# Non-parabolicity and warping of the $\Gamma_7$ split-off band

## Conventions

- Hole energy $E$ is counted downward from the $\Gamma_8$ edge. The $\Gamma_7$ edge lies at $E=\Delta$, so $\Delta>0$ puts $\Gamma_7$ below $\Gamma_8$ on the electron scale.
- $t=\hbar^2k^2/2m_0$, $\;\mathbf n=\mathbf k/k$, $\;s=n_x^2n_y^2+n_y^2n_z^2+n_z^2n_x^2$. Thus $s=0$ along [001], $1/4$ along [110], $1/3$ along [111].
- Six-band model: three $p$-like orbitals $|X\rangle,|Y\rangle,|Z\rangle$ times spin. The $k$-dependent part acts on the orbitals alone and is purely quadratic in $\mathbf k$.

$$H=\gamma_1t+D+\Delta P_7,$$
$$D_{ii}=\gamma_2t\,(6n_i^2-2),\qquad D_{ij}=6\gamma_3t\,n_in_j\quad(i\neq j).$$

$P_7$ projects on $\Gamma_7$ ($j=1/2$). The $\gamma$'s are the Luttinger parameters.

## Result

The $\Gamma_7$ states are labelled by a spinor $\chi$:

$$|\chi\rangle_7=\frac1{\sqrt3}\sum_j|j\rangle\otimes\sigma_j\chi .$$

The sum over $j$ is a scalar product of two vectors, so the state rotates like $\chi$ and has $j=1/2$.

**First order.** Use $\sigma_i\sigma_j=\delta_{ij}+i\sum_l\epsilon_{ijl}\sigma_l$. Since $D$ is symmetric, the antisymmetric part cancels:

$$\langle\chi'|D|\chi\rangle_7=\tfrac13\,\mathrm{tr}D\,\langle\chi'|\chi\rangle=0 .$$

The term linear in $t$ is therefore $\gamma_1t$, with isotropic edge mass $m_0/\gamma_1$.

**Second order.** $D$ has no $\Gamma_7$–$\Gamma_7$ block, so the sum over $\Gamma_8$ intermediate states may be extended to all states. The energy denominator is $\Delta$. The matrix $D^2$ is symmetric too, hence the shift is $\mathrm{tr}D^2/(3\Delta)$, equal for both spinors. With $\sum_in_i^4=1-2s$,

$$\mathrm{tr}D^2=\gamma_2^2t^2(24-72s)+72\gamma_3^2t^2s=24\,Q\,t^2,$$
$$Q=\gamma_2^2+3(\gamma_3^2-\gamma_2^2)s .$$

Therefore

$$\boxed{E_{\rm so}=\Delta+\gamma_1t+W,\qquad W=\frac{8Q\,t^2}{\Delta}}$$

up to terms of order $t^3$. Cubic anisotropy first enters at order $k^4$. The expansion requires the elements of $D$ to be small against $|\Delta|$.

## Question of response

Take a silicon-like split-off band with $\Delta=$ 0.044 eV (compiled value for Si at 300 K, Ioffe Institute NSM archive). The Luttinger parameters are assumed: $\gamma_1=$ 4.3, $\gamma_2=$ 0.3, $\gamma_3=$ 1.4. The numbers below belong to this model.

The reference state has $k=$ 0.1 nm$^{-1}$ along [110]. One item is changed at a time:

1. the direction, to [001] or to [111];
2. $k$, doubled;
3. $\Delta$, doubled;
4. $\Delta$, reversed in sign;
5. $\gamma_2$, doubled.

What are the sign and size of the change in $W$?

### Reasoning

$W$ is a level repulsion: coupling squared over separation. $\Gamma_8$ pushes $\Gamma_7$ away from itself.

1. **Direction.** $Q$ equals $\gamma_2^2$ along [001], $(\gamma_2^2+3\gamma_3^2)/4$ along [110] and $\gamma_3^2$ along [111]. Since $\gamma_3>\gamma_2$, $W$ falls on turning to [001] and rises on turning to [111]. The term $\gamma_1t$ does not respond.
2. **Wavevector.** The coupling grows as $k^2$, its square as $k^4$. Doubling $k$ multiplies $W$ by 16, while $\gamma_1t$ grows by 4.
3. **Larger splitting.** Same coupling, twice the separation: $W$ halves. The band edge moves by $\Delta$, but the edge mass stays.
4. **Reversed splitting.** $\Gamma_7$ is now on top and is pushed up, towards smaller hole energy. $W$ changes sign, so its change is $-2W$.
5. **Larger $\gamma_2$.** Along [110], $Q$ gains $3\gamma_2^2/4$, so $W$ rises by the fraction $3\gamma_2^2/(\gamma_2^2+3\gamma_3^2)$, here 4.52 %. Along [111] the same change would leave $W$ unaltered, because $Q=\gamma_3^2$ there.

### Calculation

In the reference state $t=$ 0.381 meV and $\gamma_1t=$ 1.64 meV. The third column is the change from the reference. The last column is $E-\Delta-\gamma_1t$ from diagonalising the $6\times6$ matrix $H$.

| Case | $W$ (meV) | Change (meV) | Diagonalised (meV) |
|---|---:|---:|---:|
| reference, [110] | 0.0394 | 0 | 0.0397 |
| direction [001] | 0.00238 | −0.0370 | 0.00239 |
| direction [111] | 0.0517 | 0.0123 | 0.0529 |
| $k$ doubled | 0.630 | 0.591 | 0.644 |
| $\Delta$ doubled | 0.0197 | −0.0197 | 0.0198 |
| $\Delta$ reversed | −0.0394 | −0.0788 | −0.0391 |
| $\gamma_2$ doubled | 0.0412 | 0.00178 | 0.0417 |

All signs agree with the reasoning. The second and last columns differ by the terms of order $t^3$ and higher that $W$ omits.

The second-order step, which gives $W=8Qt^2/\Delta$, is plotted against $k$ for the three directions, together with the shift from diagonalising $H$. Held fixed are $\Delta=$ 0.044 eV, $\gamma_1=$ 4.3, $\gamma_2=$ 0.3 and $\gamma_3=$ 1.4. The directions fan out as $k$ grows, and the diagonalised shift rises above $W$ most clearly along [111].

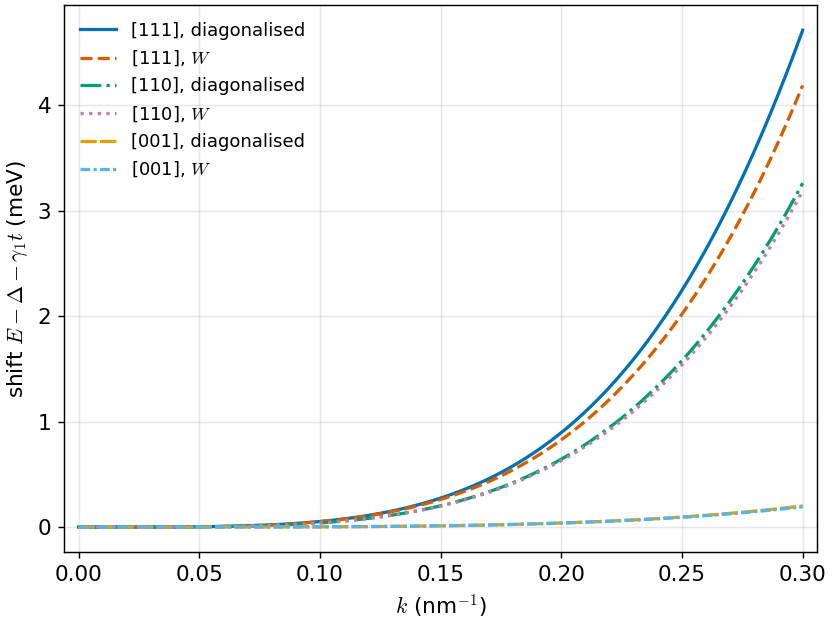

The ratio of $W$ along [111] to $W$ along [001] is $\gamma_3^2/\gamma_2^2=$ 21.8. The warping of the quartic term is thus set by the two parameters that are absent from the edge mass.

## Steeper or flatter?

Define a radial mass by $m_r=\hbar k/v_r$, with $v_r=\hbar^{-1}\,\partial E/\partial k$ at fixed direction. Because $\partial t/\partial k=\hbar^2k/m_0$,

$$\frac{m_0}{m_r}=\frac{\partial E}{\partial t}=\gamma_1+\frac{16Q\,t}{\Delta}.$$

- $\Delta>0$: the slope exceeds $\gamma_1$. The band steepens and $m_r$ falls with $k$.
- $\Delta<0$: the slope is below $\gamma_1$. The band flattens and $m_r$ rises with $k$.

At the doubled wavevector along [110], starting from the edge value $m_r/m_0=$ 0.233:

- $\Delta>0$ gives $m_r/m_0=$ 0.195;
- $\Delta<0$ with the same $|\Delta|$ gives $m_r/m_0=$ 0.288.

## Changing the condition: fixed energy instead of fixed $k$

Now hold $\varepsilon=E-\Delta>0$ fixed and turn the direction from [001] to [111]. How does $k$ respond?

**Reasoning.** For $\Delta>0$ the [111] direction has the larger $W$, so it reaches $\varepsilon$ at a smaller $k$. The constant-energy surface is drawn in along [111].

**Calculation.** Solve $\gamma_1t+8Qt^2/\Delta=\varepsilon$ to second order in $\varepsilon$:

$$t=\frac{\varepsilon}{\gamma_1}-\frac{8Q\,\varepsilon^2}{\gamma_1^3\Delta}.$$

As $k\propto\sqrt t$, the relative change of $k$ is half that of $t$. To first order in $\varepsilon$,

$$\frac{k_{111}-k_{001}}{k}=-\frac{4(\gamma_3^2-\gamma_2^2)\,\varepsilon}{\gamma_1^2\Delta}.$$

For $\varepsilon=$ 1 meV this is −0.919 %. Three further changes follow from the formula:

- doubling $\varepsilon$ doubles the warping;
- doubling $\Delta$ halves it;
- reversing $\Delta$ makes the surface bulge along [111].

As $\varepsilon\to0$ the relative warping vanishes and the surface approaches a sphere, in agreement with the isotropic edge mass.